# Elastic relations of bond-length and bond-angle models of the diamond lattice

## Statement

A crystal of diamond structure at zero pressure whose energy consists of nearest-neighbour bond-stretching terms and of bond-bending terms that have a double zero at the tetrahedral angle has two harmonic force constants. These two fix the three cubic elastic constants, the internal displacement under shear and the zone-centre optical frequency. Eliminating them gives relations that contain no parameter of the potential.

### Premises

**P1. Lattice.** Identical atoms of mass $M$ occupy two face-centred cubic sublattices, I and II, of cubic lattice constant $a$. Sublattice II is displaced from sublattice I by $(a/4)(1,1,1)$. The bond length is $d=\sqrt3\,a/4$, and the bond angle $\theta_0$ has $\cos\theta_0=-1/3$. Elastic energies are those of static atoms, without thermal or zero-point motion.

**P2. Energy.** For small displacements the energy is

$$E=\sum_{\text{bonds}}\phi(r)+\sum_{\text{angles}}\psi(r,r',\theta). \tag{1}$$

The first sum counts each nearest-neighbour bond, of length $r$, once. The second counts once each unordered pair of such bonds that share an atom; $r$ and $r'$ are their lengths and $\theta$ is the angle between them. There are no other interactions.

**P3. Angular term.** The angular term has a double zero at the tetrahedral angle for all bond lengths near $d$:

$$\psi(r,r',\theta)=\left(\cos\theta+\tfrac13\right)^2\chi(r,r',\theta). \tag{2}$$

The functions $\phi$ and $\chi$ are smooth near the undeformed geometry, and $\chi$ is symmetric in $r$ and $r'$.

**P4. Reference state.** The undeformed crystal is at zero pressure. The radial constant $k=\phi''(d)$, a force per length, and the angular constant $h=\chi(d,d,\theta_0)$, an energy, are positive.

**P5. Deformations.** Deformations are small and preserve the periodicity with two atoms per cell. Every position $\mathbf x$ goes to $(1+\varepsilon)\mathbf x$, with a uniform symmetric strain tensor $\varepsilon$, and sublattice II receives an additional displacement $\mathbf u$. Rigid rotations are omitted because they leave (1) unchanged.

### Conventions

The coordinate axes are the cube axes. The normal strains are $e_\mu=\varepsilon_{\mu\mu}$ with $\mu=x,y,z$, and the engineering shear strains are collected in the triple

$$\boldsymbol\gamma=(\gamma_x,\gamma_y,\gamma_z)=(2\varepsilon_{yz},\,2\varepsilon_{zx},\,2\varepsilon_{xy}).$$

Let $W$ be the energy change per undeformed volume. The elastic constants are defined by its second-order part,

$$W=\tfrac12C_{11}\left(e_x^2+e_y^2+e_z^2\right)+C_{12}\left(e_xe_y+e_ye_z+e_ze_x\right)+\tfrac12C_{44}|\boldsymbol\gamma|^2. \tag{3}$$

The *relaxed* constants, written without superscript, apply when $\mathbf u$ minimises the energy at the given strain. The *unrelaxed* constants apply when $\mathbf u=0$, and the unrelaxed shear constant is written $C_{44}^0$. The Kleinman internal-strain parameter $\zeta$ is defined by the minimising displacement,

$$\mathbf u=-\zeta\,\frac a4\,\boldsymbol\gamma. \tag{4}$$

Two abbreviations are used throughout: the bulk modulus $B=(C_{11}+2C_{12})/3$ and the difference $S=C_{11}-C_{12}$.

### Result

Under P1–P5 the radial constant sets the bulk modulus and the angular constant sets the difference $S$:

$$B=\frac{k}{3a},\qquad S=C_{11}-C_{12}=\frac{512\,h}{9a^3}. \tag{5}$$

The unrelaxed shear constant obeys

$$9\,C_{44}^0=4C_{11}+5C_{12}. \tag{6}$$

The internal-strain parameter is

$$\zeta=\frac{C_{11}+8C_{12}}{7C_{11}+2C_{12}}. \tag{7}$$

The relaxed constants obey

$$(7C_{11}+2C_{12})\,C_{44}=3\,(C_{11}+2C_{12})(C_{11}-C_{12}). \tag{8}$$

The triply degenerate optical mode at zero wavevector has the angular frequency $\omega_0$ given by

$$M\omega_0^2=\frac{8a}{9}\,(7C_{11}+2C_{12}). \tag{9}$$

These results hold for the Kirkwood–Harrison model. They also hold for the Stillinger–Weber potential and for the environment-dependent interatomic potential (EDIP), under conditions that are stated with each potential after the proof.

## Proof

### Step 1. Reduction to two harmonic constants

The primitive cell has the volume $a^3/4$ and contains two atoms. Each atom has four bonds and each bond is shared by two atoms, so the cell contains four bonds. The four bonds at an atom form six pairs, so the cell contains twelve angles.

A uniform dilation leaves every angle at $\theta_0$, where $\psi$ vanishes by (2). The energy per cell is then $4\phi(r)$, with $r$ the common bond length. The pressure is minus the derivative of this energy with respect to the cell volume, and the volume increases monotonically with $r$. Zero pressure therefore requires

$$\phi'(d)=0.$$

Describe a general small deformation by the relative stretch $s$ of each bond and the change $q$ of each cosine:

$$r=d\,(1+s),\qquad \cos\theta=-\tfrac13+q.$$

Because $\phi'(d)=0$, the Taylor expansion of a bond term is $\phi(d)+\tfrac12kd^2s^2$ plus terms of third order. By (2) an angular term is $q^2\chi$. The factor $q^2$ is already of second order, so the changes of $\chi$ with the bond lengths and the angle enter at third order, and $\chi$ may be replaced by $h$. The energy change to second order is

$$\Delta E=\tfrac12kd^2\sum_{\text{bonds}}s^2+h\sum_{\text{angles}}q^2. \tag{10}$$

Equation (10) has no product of a stretch with an angle change and no product of two different stretches. It also has no linear term, so the undeformed crystal is free of forces and stresses. For the same reason it suffices to know $s$ and $q$ to first order in $\varepsilon$ and $\mathbf u$: their second-order parts contribute to (10) at third and higher order.

### Step 2. Geometry of the tetrahedron

The bonds from an atom of sublattice I to its neighbours are $(a/4)\,\mathbf t_i$, with

$$\mathbf t_1=(1,1,1),\quad \mathbf t_2=(1,-1,-1),\quad \mathbf t_3=(-1,1,-1),\quad \mathbf t_4=(-1,-1,1).$$

These vectors have $|\mathbf t_i|^2=3$ and $\mathbf t_i\cdot\mathbf t_j=-1$ for $i\ne j$. Summing their components and the products of their components gives

$$\sum_i\mathbf t_i=0,\qquad \sum_i t_{i\mu}t_{i\nu}=4\,\delta_{\mu\nu}. \tag{11}$$

The three components of each $\mathbf t_i$ are $\pm1$ and have the product $+1$. Hence the product of any two components equals the third; for example $t_{iy}t_{iz}=t_{ix}$. With the dilation $T=e_x+e_y+e_z$ it follows that

$$\mathbf t_i\cdot\varepsilon\,\mathbf t_i=T+\gamma_xt_{iy}t_{iz}+\gamma_yt_{iz}t_{ix}+\gamma_zt_{ix}t_{iy}=T+\mathbf t_i\cdot\boldsymbol\gamma. \tag{12}$$

Any two of the vectors agree in one component and are opposite in the other two. Their sum therefore lies along a cube axis:

$$\mathbf t_i+\mathbf t_j=2\sigma\,\hat{\mathbf n}_\mu, \tag{13}$$

where $\hat{\mathbf n}_\mu$ is the unit vector of axis $\mu$ and $\sigma=\pm1$. Each of the six combinations of axis and sign belongs to one pair:

| Axis $\mu$ | Pair with $\sigma=+1$ | Pair with $\sigma=-1$ |
|---|---|---|
| $x$ | (1, 2) | (3, 4) |
| $y$ | (1, 3) | (2, 4) |
| $z$ | (1, 4) | (2, 3) |

Write the internal displacement in the dimensionless form $\mathbf u=(a/4)\,\mathbf v$. By P5 the deformed bonds are

$$\mathbf b_i=\frac a4\,(\mathbf t_i+\boldsymbol\Delta_i),\qquad \boldsymbol\Delta_i=\varepsilon\,\mathbf t_i+\mathbf v.$$

The bonds leaving an atom of sublattice II are the same four bonds traversed in the opposite direction, $-\mathbf b_i$. Reversing both vectors of a pair does not change the angle between them. The twelve angles of the cell are therefore the six angles between the $\mathbf b_i$, each taken twice.

### Step 3. Changes of the bond lengths

To first order $|\mathbf t_i+\boldsymbol\Delta_i|^2=3+2\,\mathbf t_i\cdot\boldsymbol\Delta_i$. The same quantity equals $3(1+s_i)^2$, which is $3+6s_i$ to first order. Thus $s_i=\mathbf t_i\cdot\boldsymbol\Delta_i/3$, and (12) gives

$$s_i=\tfrac13\left[T+\mathbf t_i\cdot(\boldsymbol\gamma+\mathbf v)\right]. \tag{14}$$

Square this and sum over the four bonds. The cross term vanishes by the first identity in (11). By the second identity, the squares of $\mathbf t_i\cdot(\boldsymbol\gamma+\mathbf v)$ add up to $4|\boldsymbol\gamma+\mathbf v|^2$. Hence

$$\sum_{i=1}^4s_i^2=\tfrac49\left[T^2+|\boldsymbol\gamma+\mathbf v|^2\right]. \tag{15}$$

### Step 4. Changes of the bond angles

The cosine of the angle between bonds $i$ and $j$ is

$$\cos\theta_{ij}=\frac{(\mathbf t_i+\boldsymbol\Delta_i)\cdot(\mathbf t_j+\boldsymbol\Delta_j)}{3\,(1+s_i)(1+s_j)}.$$

To first order the numerator is $-1+\mathbf t_i\cdot\boldsymbol\Delta_j+\mathbf t_j\cdot\boldsymbol\Delta_i$, and the reciprocal of the denominator is $(1-s_i-s_j)/3$. Multiplying out and using the symmetry of $\varepsilon$ gives

$$q_{ij}=\tfrac13\left[2\,\mathbf t_i\cdot\varepsilon\,\mathbf t_j+(\mathbf t_i+\mathbf t_j)\cdot\mathbf v+s_i+s_j\right]. \tag{16}$$

The three contributions in the bracket can be expressed through the axis $\mu$ and the sign $\sigma$ of the pair. For the first, expand the quadratic form of the sum $\mathbf t_i+\mathbf t_j$ and use (12) and (13):

$$2\,\mathbf t_i\cdot\varepsilon\,\mathbf t_j=(\mathbf t_i+\mathbf t_j)\cdot\varepsilon\,(\mathbf t_i+\mathbf t_j)-\mathbf t_i\cdot\varepsilon\,\mathbf t_i-\mathbf t_j\cdot\varepsilon\,\mathbf t_j=4e_\mu-2T-2\sigma\gamma_\mu.$$

The other two follow from (13) and (14):

$$(\mathbf t_i+\mathbf t_j)\cdot\mathbf v=2\sigma v_\mu,\qquad s_i+s_j=\tfrac23\left[T+\sigma(\gamma_\mu+v_\mu)\right].$$

The bracket in (16) is therefore $4e_\mu-\tfrac43T-\tfrac43\sigma\gamma_\mu+\tfrac83\sigma v_\mu$, and

$$q_{ij}=\tfrac43\left(e_\mu-\tfrac13T\right)-\tfrac49\,\sigma\,(\gamma_\mu-2v_\mu). \tag{17}$$

The two pairs that belong to one axis have opposite $\sigma$, so the cross terms cancel when their squares are added. Define

$$D=\sum_\mu\left(e_\mu-\tfrac13T\right)^2=e_x^2+e_y^2+e_z^2-\tfrac13T^2,$$

which measures the volume-conserving part of the normal strains. The sum over the six pairs is then

$$\sum_{i<j}q_{ij}^2=\tfrac{32}{9}\,D+\tfrac{32}{81}\,|\boldsymbol\gamma-2\mathbf v|^2. \tag{18}$$

### Step 5. The energy density and the constants $C_{11}$ and $C_{12}$

Apply (10) to one cell, count each of the six angles twice, and divide by the cell volume:

$$W=\frac{4}{a^3}\left[\tfrac12kd^2\sum_is_i^2+2h\sum_{i<j}q_{ij}^2\right].$$

Inserting (15), (18) and $d^2=3a^2/16$ gives

$$W=\frac{k}{6a}\left[T^2+|\boldsymbol\gamma+\mathbf v|^2\right]+\frac{256\,h}{9a^3}\,D+\frac{256\,h}{81a^3}\,|\boldsymbol\gamma-2\mathbf v|^2. \tag{19}$$

The internal displacement couples to the shear strains and not to the normal strains. For $\boldsymbol\gamma=0$ the minimum lies at $\mathbf v=0$, so $C_{11}$ and $C_{12}$ are the same with and without relaxation.

To compare (19) with the definition (3), use $e_xe_y+e_ye_z+e_ze_x=\tfrac12\left(T^2-\sum_\mu e_\mu^2\right)$ and $\sum_\mu e_\mu^2=D+T^2/3$. Since $C_{12}+S/3=B$, equation (3) becomes

$$W=\tfrac12B\,T^2+\tfrac12S\,D+\tfrac12C_{44}|\boldsymbol\gamma|^2. \tag{20}$$

The quantities $T$ and $D$ can be varied independently, so their coefficients in (19) and (20) agree separately. This gives $B=k/(3a)$ and $S=512h/(9a^3)$, which is (5). Solving $C_{11}=B+2S/3$ and $C_{12}=B-S/3$ for the individual constants gives

$$C_{11}=\frac{k}{3a}+\frac{1024\,h}{27a^3},\qquad C_{12}=\frac{k}{3a}-\frac{512\,h}{27a^3}.$$

With (5), the part of (19) that contains the shear strains and the internal displacement is

$$W_{\rm sh}=\frac B2\,|\boldsymbol\gamma+\mathbf v|^2+\frac S{18}\,|\boldsymbol\gamma-2\mathbf v|^2. \tag{21}$$

The force constants and the lattice constant have dropped out. Every property that follows from (21) is thus fixed by $C_{11}$ and $C_{12}$.

### Step 6. The unrelaxed shear constant

Setting $\mathbf v=0$ in (21) and comparing with (20) gives

$$C_{44}^0=B+\frac S9=\frac{3(C_{11}+2C_{12})+(C_{11}-C_{12})}{9}=\frac{4C_{11}+5C_{12}}{9},$$

which is (6).

### Step 7. The internal displacement

The gradient of (21) with respect to $\mathbf v$ vanishes when

$$B\,(\boldsymbol\gamma+\mathbf v)-\frac{2S}{9}\,(\boldsymbol\gamma-2\mathbf v)=0,$$

that is, when $(9B+4S)\,\mathbf v=-(9B-2S)\,\boldsymbol\gamma$. The second derivative of (21) with respect to each component of $\mathbf v$ is

$$\Phi=B+\frac{4S}{9},$$

and the mixed derivatives vanish. By P4 and (5), $\Phi$ is positive, so the stationary point is the minimum. Definition (4) reads $\mathbf v=-\zeta\boldsymbol\gamma$, and therefore

$$\zeta=\frac{9B-2S}{9B+4S}. \tag{22}$$

In terms of the cubic constants,

$$9B-2S=C_{11}+8C_{12},\qquad 9B+4S=7C_{11}+2C_{12}, \tag{23}$$

and (22) becomes (7).

### Step 8. The relaxed shear constant

Inserting $\mathbf v=-\zeta\boldsymbol\gamma$ in (21) and comparing with (20) gives

$$C_{44}=B\,(1-\zeta)^2+\frac S9\,(1+2\zeta)^2. \tag{24}$$

From (22),

$$1-\zeta=\frac{6S}{9B+4S},\qquad 1+2\zeta=\frac{27B}{9B+4S}. \tag{25}$$

Hence

$$C_{44}=\frac{36BS^2+81B^2S}{(9B+4S)^2}=\frac{9BS}{9B+4S}. \tag{26}$$

The numerator is $9BS=3(C_{11}+2C_{12})(C_{11}-C_{12})$, and the denominator is $7C_{11}+2C_{12}$ by (23). Multiplying by the denominator proves (8).

### Step 9. The optical mode

In the optical mode at zero wavevector the two sublattices move rigidly against each other at zero strain, with the centre of mass at rest. Their displacements are $-\mathbf u/2$ and $+\mathbf u/2$, so the kinetic energy per cell is $\tfrac14M|\dot{\mathbf u}|^2$. With $\boldsymbol\gamma=0$, equation (21) reduces to $\tfrac12\Phi|\mathbf v|^2$, and the potential energy per cell is

$$\frac{a^3}{4}\cdot\frac\Phi2\left(\frac4a\right)^2|\mathbf u|^2=2a\,\Phi\,|\mathbf u|^2.$$

This is an isotropic three-dimensional harmonic oscillator. The square of its frequency is the ratio of the potential coefficient $2a\Phi$ to the kinetic coefficient $M/4$, so $M\omega_0^2=8a\Phi$. By (23), $\Phi=(7C_{11}+2C_{12})/9$, which gives (9) and completes the proof.

## Consequences

**Stability and the effect of relaxation.** Completing the square in $\mathbf v$ turns (19) into

$$W=\tfrac12B\,T^2+\tfrac12S\,D+\tfrac12C_{44}|\boldsymbol\gamma|^2+\tfrac12\Phi\,|\mathbf v+\zeta\boldsymbol\gamma|^2.$$

All four coefficients are positive, so the crystal is stable against the deformations of P5. Setting $\mathbf v=0$ gives

$$C_{44}^0-C_{44}=\Phi\,\zeta^2=\frac{(C_{11}+8C_{12})^2}{9\,(7C_{11}+2C_{12})}. \tag{27}$$

Relaxation lowers the shear constant unless $C_{11}+8C_{12}=0$, in which case the sublattices do not shift.

**Range of the internal-strain parameter.** With $\rho=S/B$, equation (22) reads $\zeta=(9-2\rho)/(9+4\rho)$. Its derivative, $-54/(9+4\rho)^2$, is negative, and $\rho$ runs over all positive values. Therefore

$$-\tfrac12<\zeta<1.$$

The upper limit is approached when the angular constant is weak compared with the radial one. Then $\mathbf v\to-\boldsymbol\gamma$, and by (14) a shear leaves the bond lengths unchanged to first order. The lower limit is approached in the opposite case. Then $\mathbf v\to\boldsymbol\gamma/2$, and by (17) a shear leaves the bond angles unchanged to first order.

**Addition of compliances.** The reciprocal of (26) is

$$\frac1{C_{44}}=\frac{4}{9B}+\frac1S=\frac{4a}{3k}+\frac{9a^3}{512\,h}.$$

The relaxed shear compliance is the sum of a radial and an angular part, so $C_{44}$ is smaller than both $9B/4$ and $S$. By (24) and (25), bond stretching stores the fraction $4S/(9B+4S)$ of the shear energy and bond bending stores the rest. As $h\to0$, the constants $C_{11}$, $C_{12}$ and $C_{44}^0$ all tend to $B$, while $S$ and $C_{44}$ tend to zero. Both relaxed shear stiffnesses thus require the angular term.

**Anisotropy.** The Zener ratio is defined as $\mathcal A=2C_{44}/(C_{11}-C_{12})$ and equals one for an elastically isotropic crystal. From (25) and (26),

$$\mathcal A=\frac{18B}{9B+4S}=\tfrac23\,(1+2\zeta). \tag{28}$$

It lies between 0 and 2. Isotropy corresponds to $\zeta=1/4$, or equivalently to $C_{11}=10\,C_{12}$.

**Fitting.** For given $a$ and given positive $B$ and $S$, equation (5) has the unique solution

$$k=3aB,\qquad h=\frac{9a^3S}{512}. \tag{29}$$

A set of three cubic constants with positive $B$ and $S$ can therefore be reproduced by an energy satisfying P1–P5 if and only if it obeys (8). Necessity is the theorem. For sufficiency, take $\phi=\tfrac12k(r-d)^2$ and $\chi=h$ with the values (29).

## The three potentials

For each potential it remains to verify P2 and P3 and to identify $k$ and $h$. The crystal is taken at zero pressure, with parameters for which both constants are positive.

### Kirkwood–Harrison model

The model is harmonic in the bond lengths and in the bond angles:

$$\phi=\tfrac12k\,(r-d)^2,\qquad \psi=\tfrac12k_\theta\,(\theta-\theta_0)^2.$$

It has the form (1) by construction. Near the tetrahedral angle, $\cos\theta+\tfrac13=-\sin\theta_0\,(\theta-\theta_0)$ to first order, and $\sin^2\theta_0=8/9$. Because this zero is simple, the quotient $\chi=\psi/(\cos\theta+\tfrac13)^2$ is smooth at $\theta_0$. Its value there is $k_\theta/(2\sin^2\theta_0)$, so that

$$h=\frac{9}{16}\,k_\theta,\qquad C_{11}-C_{12}=\frac{32\,k_\theta}{a^3}. \tag{30}$$

### Stillinger–Weber potential

The pair and three-body terms are

$$\phi(r)=P(r)\,\exp\frac{\ell_2}{r-r_c},\qquad P(r)=A_1r^{-p_1}-A_2r^{-p_2},$$

$$\psi=\Lambda\,\exp\left(\frac{\ell_3}{r-r_c}+\frac{\ell_3}{r'-r_c}\right)\left(\cos\theta+\tfrac13\right)^2.$$

Here $A_1$, $A_2$, $p_1$, $p_2$, the energy $\Lambda$ and the positive lengths $\ell_2$ and $\ell_3$ are parameters. Each term is zero when one of its distances reaches or exceeds the cutoff $r_c$.

Second neighbours in the diamond lattice are $a/\sqrt2$ apart. Suppose that

$$d<r_c<a/\sqrt2.$$

These inequalities are strict, so under a sufficiently small deformation the four nearest neighbours remain inside the cutoff and all other atoms remain outside. Then P2 holds, and $\psi$ has the form (2) as written.

Put $w=r_c-d$ and $G(r)=\ell_2/(r-r_c)$, so that $G'(d)=-\ell_2/w^2$ and $G''(d)=-2\ell_2/w^3$. The condition $\phi'(d)=0$ reads $P'=-PG'$ at $r=d$. Inserting it in $\phi''=(P''+2P'G'+PG''+PG'^2)\,e^G$ gives $\phi''=(P''+PG''-PG'^2)\,e^G$ at that point. The two constants are therefore

$$k=\left[P''(d)-P(d)\left(\frac{2\ell_2}{w^3}+\frac{\ell_2^2}{w^4}\right)\right]e^{-\ell_2/w},\qquad h=\Lambda\,e^{-2\ell_3/w}.$$

### Environment-dependent interatomic potential

In EDIP the terms centred on atom $i$ depend on its coordination number $Z_i$:

$$E=\sum_i\Big[\sum_{j\ne i}V_2(r_{ij},Z_i)+\sum_{\substack{j<m\\ j,m\ne i}}g(r_{ij})\,g(r_{im})\,H(\cos\theta_{jim},Z_i)\Big],\qquad Z_i=\sum_{j\ne i}f(r_{ij}).$$

In this formula the indices run over atoms, and $\theta_{jim}$ is the angle at atom $i$. The counting function $f$ equals one below an inner radius $r_1$. The functions $f$, $V_2$ and $g$ vanish beyond a cutoff $r_c$. The angular function is

$$H(\cos\theta,Z)=\lambda\left[1-e^{-Q(Z)\,\xi^2}+\eta\,Q(Z)\,\xi^2\right],\qquad \xi=\cos\theta+\tau(Z),$$

with constants $\lambda$ and $\eta$ and functions $Q$ and $\tau$ of the coordination. Suppose that

$$d<r_1<r_c<a/\sqrt2,\qquad \tau(4)=\tfrac13.$$

Under a sufficiently small deformation each nearest neighbour contributes one to $Z_i$ and every other atom contributes zero. Thus $Z_i=4$ throughout, and no derivative with respect to $Z$ enters the elastic constants.

The pair sum visits each bond from both ends, so the energy has the form (1) with $\phi(r)=2V_2(r,4)$. The function $H/\xi^2$ is smooth and takes the value $\lambda(1+\eta)Q(4)$ at $\xi=0$, as the series of the exponential shows. Hence P3 holds, with

$$k=2\,\frac{\partial^2V_2}{\partial r^2}(d,4),\qquad h=\lambda\,(1+\eta)\,Q(4)\,g(d)^2.$$

When the three potentials share the values of $a$, $k$ and $h$, they have the same elastic constants and the same internal-strain parameter. With the same atomic mass they also have the same zone-centre optical frequency.

## Numerical illustration: diamond

The compiled elastic constants of diamond at 300 K (Ioffe Institute) are $C_{11}$ = 1079 GPa, $C_{12}$ = 124 GPa and $C_{44}$ = 578 GPa. They are identified here with the static, relaxed constants of (3). The first two are used to fix the model, and the third tests relation (8).

The fitted combinations are $B$ = 442 GPa and $S$ = 955 GPa. The entries of the following table need no value of the lattice constant.

| Quantity | Equation | Model fitted to $C_{11}$ and $C_{12}$ | From the three compiled constants |
|---|---|---|---|
| Unrelaxed $C_{44}^0$ (GPa) | (6) | 548 | – |
| Internal-strain parameter $\zeta$ | (7) | 0.265 | – |
| Relaxed $C_{44}$ (GPa) | (8) | 487 | 578 |
| Zener ratio $\mathcal A$ | (28) | 1.02 | 1.21 |

In the model, relaxation lowers the shear constant by 61.1 GPa according to (27), and bond stretching stores 49 % of the relaxed shear energy.

The force constants and the frequency require a length. For a model crystal with these values of $B$ and $S$ and an assumed lattice constant $a$ = 0.36 nm, equations (29) and (30) give $k$ = 478 N/m, $h$ = 4.89 eV and $k_\theta$ = 8.69 eV. With the atomic mass $M$ = 12.011 amu, equation (9) gives the wavenumber $\omega_0/(2\pi c)$ = 1878 cm⁻¹, where $c$ is the speed of light. This is 1.41 times the compiled transverse optical wavenumber of diamond, 1332 cm⁻¹ (arXiv:cond-mat/0412643). The force constants and the calculated wavenumber belong to the model crystal and scale with the assumed length as $k\propto a$, $h\propto a^3$ and $\omega_0\propto a^{1/2}$.

The test of (8) is independent of that assumption. With the three compiled constants, the left side of (8) is 1.19 times the right side. The model's relaxed $C_{44}$ lies 16 % below the compiled value, and even its unrelaxed $C_{44}^0$ lies below that value. Since (8) is necessary under P1–P5, no choice of parameters in a Kirkwood–Harrison, Stillinger–Weber or EDIP energy that meets these premises reproduces the three compiled elastic constants of diamond together.

The point for diamond, at $\rho=S/B$ = 2.16 and $C_{44}/B$ = 1.31, lies above both curves in the figure, which are the model's relaxed shear constant $C_{44}/B=9\rho/(9+4\rho)$ and its unrelaxed one $C_{44}^0/B=1+\rho/9$. Neither curve contains a parameter of the potential, so every crystal obeying P1–P5 has its relaxed constant on the lower one. The curves touch at $\rho=9/2$, where $\zeta=0$, and on either side of this value relaxation lowers the shear constant.

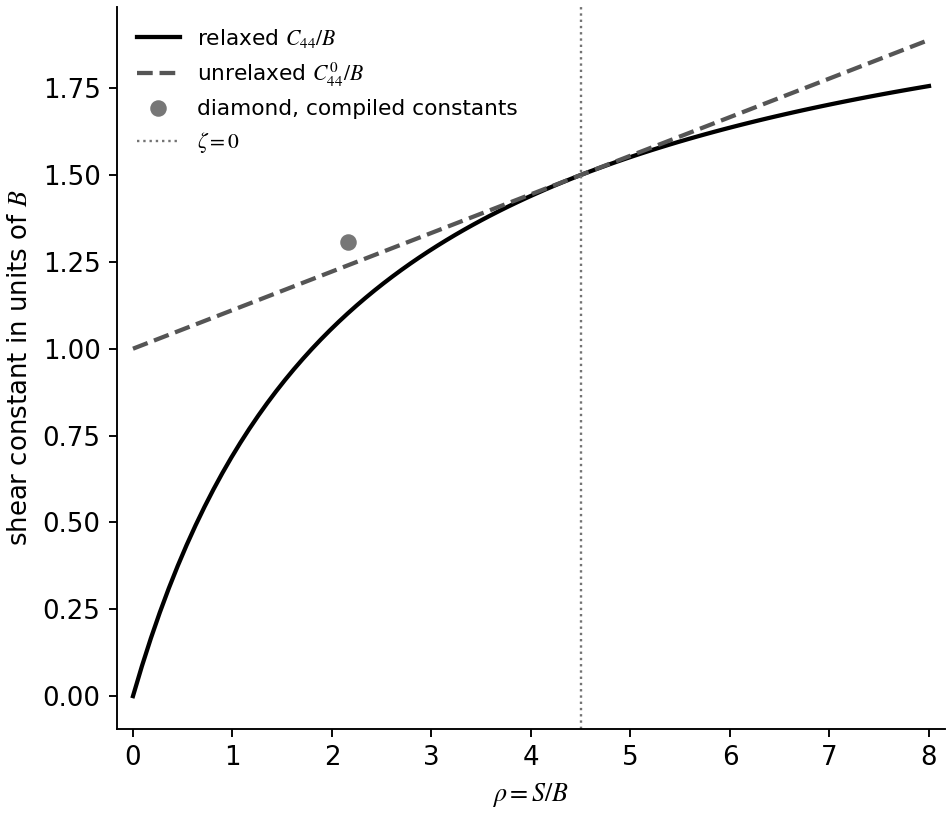

